\section{Gauge transformation of the Berry connection}
\label{app:gauge}

\subsection{Premises and conventions}

Let $H(\mathbf R)$ be a Hermitian matrix that depends on real parameters $\mathbf R=(R_1,\dots,R_d)$ in an open region $U$. Let $E_n(\mathbf R)$ be an eigenvalue that is nondegenerate throughout $U$. The premises are as follows.

\begin{enumerate}
\item The inner product is antilinear in its first argument, and phases are in radians.
\item The eigenvector $|n(\mathbf R)\rangle$ is normalised and twice continuously differentiable in $U$. Such a choice of eigenvectors is called a frame.
\item Paths $\mathbf R(s)$, $0\le s\le 1$, are continuously differentiable and lie in $U$.
\end{enumerate}

The Berry connection of the frame is
\begin{equation}
\mathbf A(\mathbf R)=i\langle n(\mathbf R)|\nabla n(\mathbf R)\rangle .
\label{eq:A}
\end{equation}
It is real. Differentiation of $\langle n|n\rangle=1$ gives
\begin{equation}
0=\langle\nabla n|n\rangle+\langle n|\nabla n\rangle
=2\,\mathrm{Re}\,\langle n|\nabla n\rangle ,
\label{eq:real}
\end{equation}
so $\langle n|\nabla n\rangle$ is imaginary and $i$ times it is real.

Along a path, write $|n(s)\rangle$ for $|n(\mathbf R(s))\rangle$. The chain rule gives
\begin{equation}
a(s)=i\langle n(s)|\tfrac{d}{ds}n(s)\rangle
=\mathbf A(\mathbf R(s))\cdot\frac{d\mathbf R}{ds},
\qquad
\gamma=\int_0^1 a(s)\,ds=\int\mathbf A\cdot d\mathbf R .
\label{eq:gamma}
\end{equation}

\subsection{The local transformation law}

Let $\chi(\mathbf R)$ be a real, twice continuously differentiable function, and define
\begin{equation}
|\tilde n(\mathbf R)\rangle=e^{i\chi(\mathbf R)}|n(\mathbf R)\rangle .
\label{eq:gauge}
\end{equation}
The new vector is normalised because $|e^{i\chi}|=1$, and it belongs to the same eigenvalue because $H$ is linear. The product rule gives
\begin{equation}
|\nabla\tilde n\rangle
=e^{i\chi}\bigl(|\nabla n\rangle+i(\nabla\chi)|n\rangle\bigr).
\label{eq:product}
\end{equation}
The bra belonging to Eq.~\eqref{eq:gauge} is $\langle\tilde n|=e^{-i\chi}\langle n|$. The two exponentials therefore cancel in the inner product:
\begin{equation}
\tilde{\mathbf A}
=i\langle\tilde n|\nabla\tilde n\rangle
=i\langle n|\nabla n\rangle+i\,i\,(\nabla\chi)\langle n|n\rangle
=\mathbf A-\nabla\chi .
\label{eq:law}
\end{equation}
The minus sign comes from $i^2=-1$ and is tied to the convention of Eq.~\eqref{eq:A}.

\subsection{Open paths}

Insert Eq.~\eqref{eq:law} into Eq.~\eqref{eq:gamma}. The additional integrand is a total derivative, $\nabla\chi\cdot d\mathbf R/ds=d\chi/ds$, and the fundamental theorem of calculus gives
\begin{equation}
\tilde\gamma=\gamma+\chi(\text{start})-\chi(\text{end}).
\label{eq:open}
\end{equation}
The two end values of $\chi$ can be chosen independently when the end points differ. The integral over such a path can thus be given any real value by a choice of frame.

An invariant results when the end vectors are compared as well. Suppose that $\langle n(0)|n(1)\rangle\neq0$. Under Eq.~\eqref{eq:gauge} this overlap acquires the factor $e^{i[\chi(\text{end})-\chi(\text{start})]}$. Its phase changes by the opposite of the shift in Eq.~\eqref{eq:open}, so
\begin{equation}
\gamma+\arg\langle n(0)|n(1)\rangle \pmod{2\pi}
\label{eq:panch}
\end{equation}
does not depend on the frame.

\subsection{Closed paths and the winding number}

Let $\mathbf R(1)=\mathbf R(0)$. For a closed path, a frame is needed along the path alone. It is required to be continuously differentiable in $s$ and single-valued, $|n(1)\rangle=|n(0)\rangle$. Take two such frames, $|n(s)\rangle$ and $|\tilde n(s)\rangle$. Since the eigenvalue is nondegenerate, they differ by a factor,
\begin{equation}
|\tilde n(s)\rangle=g(s)|n(s)\rangle,\qquad
g(s)=\langle n(s)|\tilde n(s)\rangle,\qquad |g(s)|=1 .
\label{eq:g}
\end{equation}
The factor $g$ is continuously differentiable, and $g(1)=g(0)$.

It has a differentiable phase. Choose a real $\chi_0$ with $e^{i\chi_0}=g(0)$ and set
\begin{equation}
\chi(s)=\chi_0-i\int_0^s\frac{g'(u)}{g(u)}\,du .
\label{eq:lift}
\end{equation}
Here $g'/g=g^*g'$, which is imaginary because the derivative of $g^*g=1$ is $2\,\mathrm{Re}(g^*g')=0$. Hence $\chi$ is real. Moreover,
\begin{equation}
\frac{d}{ds}\bigl(g\,e^{-i\chi}\bigr)
=\bigl(g'-i\chi' g\bigr)e^{-i\chi}
=\Bigl(g'-\frac{g'}{g}\,g\Bigr)e^{-i\chi}=0 ,
\label{eq:liftproof}
\end{equation}
and $g e^{-i\chi}=1$ at $s=0$. Therefore $g(s)=e^{i\chi(s)}$ on the whole path.

Single-valuedness of $g$ demands $e^{i\chi(1)}=e^{i\chi(0)}$, so
\begin{equation}
\chi(1)-\chi(0)=2\pi w,\qquad w\in\mathbb Z .
\label{eq:winding}
\end{equation}
The integer $w$ is the winding number of $g$ around the unit circle. The calculation of Eq.~\eqref{eq:law}, carried out with $d/ds$ in place of $\nabla$, gives $\tilde a=a-\chi'$, and integration yields
\begin{equation}
\tilde\gamma=\gamma-2\pi w .
\label{eq:closed}
\end{equation}
Two cases follow.

\begin{itemize}
\item If $\chi$ is itself a single-valued function of $\mathbf R$, then $\chi(1)=\chi(0)$, $w=0$, and the closed-path integral is unchanged.
\item If $e^{i\chi}$ is single-valued but $\chi$ is not, the integral changes by an integer multiple of $2\pi$. Each integer occurs, since $\chi(s)=2\pi ws$ is an admissible choice.
\end{itemize}

In both cases $e^{i\tilde\gamma}=e^{i\gamma}$. The Berry phase of a closed path is accordingly defined modulo $2\pi$.

\subsection{Removal of the connection}

\paragraph{One parameter on an interval.} Let $s\in[0,1]$ be the single parameter, with no identification of the end points. Choose
\begin{equation}
\chi(s)=\int_0^s a(u)\,du .
\label{eq:remove}
\end{equation}
Then $\chi'=a$ and $\tilde a=a-\chi'=0$ at every $s$. The connection has been removed entirely.

\paragraph{One parameter on a closed path.} Apply the same $\chi$ to a single-valued frame on a closed path. At the end,
\begin{equation}
|\tilde n(1)\rangle=e^{i\gamma}|n(1)\rangle
=e^{i\gamma}|n(0)\rangle=e^{i\gamma}|\tilde n(0)\rangle .
\label{eq:holonomy}
\end{equation}
The phase has moved from the integral into the mismatch of the end vectors. If the new frame has to be single-valued, Eq.~\eqref{eq:closed} applies, and $\tilde a=0$ requires $\gamma=2\pi w$. Conversely, if $\gamma=2\pi w$, the mismatch factor in Eq.~\eqref{eq:holonomy} is 1. At the ends $\tilde a=0$ holds as well, so a single-valued frame without connection exists exactly when $\gamma$ is an integer multiple of $2\pi$.

\paragraph{Several parameters.} Define the curvature $\Omega_{ij}=\partial_iA_j-\partial_jA_i$, with $\partial_i=\partial/\partial R_i$. From Eq.~\eqref{eq:law},
\begin{equation}
\tilde\Omega_{ij}=\Omega_{ij}
-(\partial_i\partial_j-\partial_j\partial_i)\chi=\Omega_{ij},
\label{eq:curvature}
\end{equation}
because the mixed second derivatives of $\chi$ are continuous and hence equal. If $\tilde{\mathbf A}=0$ in an open region, then $\Omega_{ij}=0$ there. A nonzero curvature therefore prevents removal of the connection in any open region that contains the point in question.

\subsection{Eigenvectors with arbitrary phases on a grid}

A matrix diagonalised separately at each grid point supplies eigenvectors whose phases need not be related. Let $s_j=j/N$ on a closed path, let $|n_j\rangle=|n(s_j)\rangle$ for $j=0,\dots,N-1$, and let $|n_N\rangle$ be the stored vector $|n_0\rangle$ itself. Define
\begin{equation}
L_j=\langle n_j|n_{j+1}\rangle,\qquad
f_j=-\mathrm{Arg}\,L_j,\qquad
\Gamma_N=-\mathrm{Arg}\prod_{j=0}^{N-1}L_j ,
\label{eq:links}
\end{equation}
where $-\pi<\mathrm{Arg}\le\pi$ and every $L_j$ is nonzero.

First, the sign and the limit are fixed with a continuously differentiable, single-valued frame. Integration of the derivative over one step gives
\begin{equation}
L_j=1+\int_{s_j}^{s_{j+1}}\langle n(s_j)|n'(s)\rangle\,ds
=1-\frac{i\,a(s_j)}{N}+r_j .
\label{eq:linkexp}
\end{equation}
The derivative $|n'(s)\rangle$ is uniformly continuous on $[0,1]$, so $N\max_j|r_j|\to0$ as $N\to\infty$. With $\log(1+z)=z+O(z^2)$ it follows that $f_j=a(s_j)/N$ plus a remainder whose sum over $j$ tends to zero. The Riemann sum then gives $\sum_jf_j\to\gamma$, and hence $e^{i\Gamma_N}\to e^{i\gamma}$.

Next, multiply each stored vector by its own phase, $|\tilde n_j\rangle=e^{i\chi_j}|n_j\rangle$, with $\chi_N=\chi_0$. No continuity of the numbers $\chi_j$ is assumed. Then
\begin{equation}
\tilde L_j=e^{i(\chi_{j+1}-\chi_j)}L_j,\qquad
\prod_{j=0}^{N-1}\tilde L_j
=e^{i(\chi_N-\chi_0)}\prod_{j=0}^{N-1}L_j
=\prod_{j=0}^{N-1}L_j .
\label{eq:telescoping}
\end{equation}
Thus $\Gamma_N$ is invariant at every $N$ for which it is defined. The product of the links from $j=0$ to $j=m-1$ with $m<N$ keeps the factor $e^{i(\chi_m-\chi_0)}$. Its negative argument shifts by $\chi_0-\chi_m$ modulo $2\pi$, which is the grid form of Eq.~\eqref{eq:open}.

If the principal arguments are taken link by link, each one may jump by a multiple of $2\pi$. Summed around the closed path, the differences of $\chi_j$ cancel and
\begin{equation}
\sum_{j=0}^{N-1}\tilde f_j=\sum_{j=0}^{N-1}f_j+2\pi M,\qquad M\in\mathbb Z .
\label{eq:M}
\end{equation}
The integer $M$ plays the part of $-w$ in Eq.~\eqref{eq:closed}.

\subsection{Numerical illustration: a three-site tight-binding matrix}

Consider a model of three semiconductor quantum dots in a row, with one orbital per dot and equal site energies set to zero. The tunnelling amplitudes are $\tau\sin\vartheta\,e^{i\varphi}$ and $\tau\cos\vartheta$, with $\tau>0$ and $0<\vartheta<\pi/2$:
\begin{equation}
H(\varphi)=\tau
\begin{pmatrix}
0&\sin\vartheta\,e^{i\varphi}&0\\
\sin\vartheta\,e^{-i\varphi}&0&\cos\vartheta\\
0&\cos\vartheta&0
\end{pmatrix}.
\label{eq:H}
\end{equation}
Its characteristic polynomial in $\lambda=E/\tau$ is $\lambda^3-\lambda$, so the eigenvalues $-\tau,0,\tau$ are nondegenerate. For $E=0$, the first and third rows require the middle component to vanish. The second row fixes the ratio of the others, and
\begin{equation}
|n(\varphi)\rangle=
\begin{pmatrix}\cos\vartheta\\0\\-\sin\vartheta\,e^{-i\varphi}\end{pmatrix},
\qquad
A_\varphi=\sin^2\vartheta,\qquad
\gamma=\int_0^{2\pi}A_\varphi\,d\varphi=2\pi\sin^2\vartheta .
\label{eq:dark}
\end{equation}
If $\vartheta$ is varied too, $A_\vartheta=0$ and $\Omega_{\vartheta\varphi}=\partial_\vartheta A_\varphi=\sin2\vartheta$. This is nonzero in the stated range, so the two-parameter connection cannot be removed, while on the interval $0\le\varphi\le2\pi$ the choice $\chi=\varphi\sin^2\vartheta$ removes $A_\varphi$.

Take the assumed angle $\vartheta=0.6$ and the six points $\varphi_j=j\pi/3$. The matrix is diagonalised numerically at each point. Each eigenvector for $E=0$ is first multiplied by the phase that makes its first component positive, which reproduces the frame of Eq.~\eqref{eq:dark}. In this frame every link equals
\begin{equation}
L_j=\cos^2\vartheta+\sin^2\vartheta\,e^{-i\pi/3},\qquad
f_j=\arctan\frac{\sin^2\vartheta\,\sin(\pi/3)}
{\cos^2\vartheta+\sin^2\vartheta\,\cos(\pi/3)} ,
\label{eq:modellink}
\end{equation}
where the real part of $L_j$ is positive. The vectors are then multiplied by $e^{i\chi_j}$ with the arbitrarily scattered phases $\chi_j$ given below. The link $j=5$ returns to the stored vector $j=0$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$j$ & $\varphi_j$ & $\chi_j$ & $f_j$ & $\tilde f_j$\\
\hline
0 & $0$ & $0.7$ & $0.317$ & $-1.883$\\
1 & $\pi/3$ & $2.9$ & $0.317$ & $-1.883$\\
2 & $2\pi/3$ & $5.1$ & $0.317$ & $-2.166$\\
3 & $\pi$ & $1.3$ & $0.317$ & $-2.783$\\
4 & $4\pi/3$ & $4.4$ & $0.317$ & $1.117$\\
5 & $5\pi/3$ & $3.6$ & $0.317$ & $-3.066$\\
\hline
\end{tabular}
\end{center}

\paragraph{Open path.} The first five links lead from $\varphi=0$ to $\varphi=5\pi/3$. The negative argument of their product is $1.587$ before and $-1.313$ after the multiplication by the phases. The difference is $\chi_0-\chi_5=-2.9$, as Eq.~\eqref{eq:open} requires.

\paragraph{Closed path.} The product of all six links gives $\Gamma_6=1.904$ before and $1.904$ after. The sum of the separate principal values changes from $1.904$ to $-10.662$, which is Eq.~\eqref{eq:M} with $M=-2$.

\paragraph{Grid and continuum.} The continuous loop has $\gamma=2\pi\sin^2\vartheta=2.003$. The six-point value lies below it by $0.099$. This difference belongs to the grid and not to the frame: for $N$ points the sum of the links in the frame of Eq.~\eqref{eq:dark} is $-N\,\mathrm{Arg}(\cos^2\vartheta+\sin^2\vartheta\,e^{-2\pi i/N})$, which tends to $2\pi\sin^2\vartheta$ as $N\to\infty$, whereas Eq.~\eqref{eq:telescoping} holds at each $N$.

The end point $\varphi_e$ of a continuous path from $\varphi=0$ is varied in the figure at fixed $\vartheta=0.6$, and the integral of the connection is plotted for the frame of Eq.~\eqref{eq:dark}, $\chi=0$, and for two frames obtained from it with $\chi=\cos\varphi$ and $\chi=\varphi$. On open paths the three integrals differ. When the path closes at $\varphi_e=2\pi$, the first two meet at $\gamma=2.003$, while the third, with $w=1$, ends at $-4.280$, lower by $2\pi$.

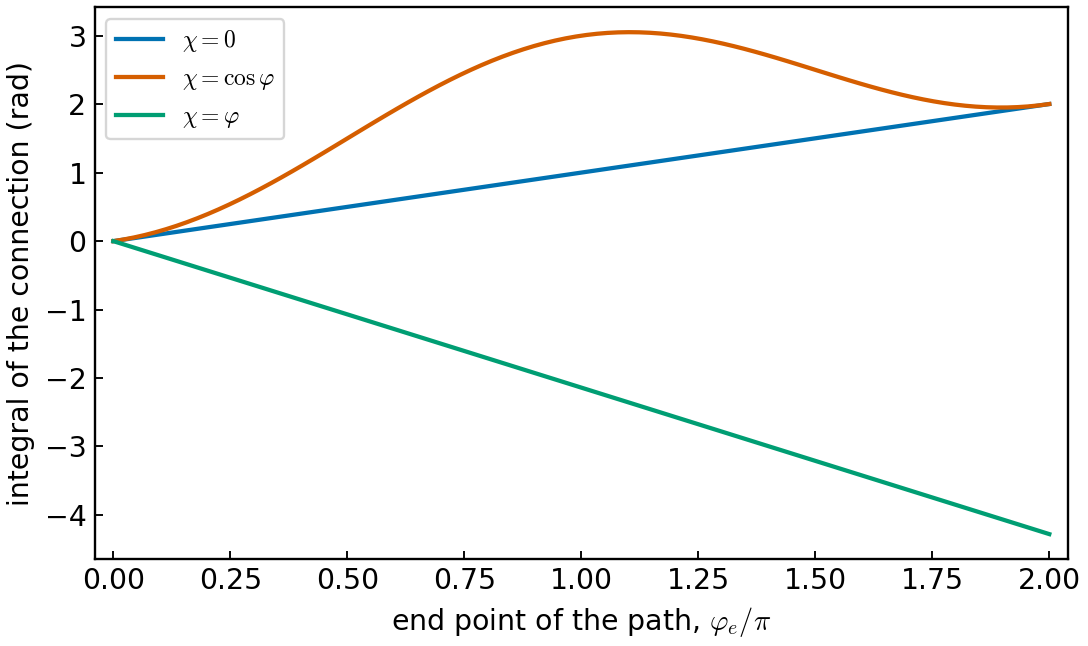

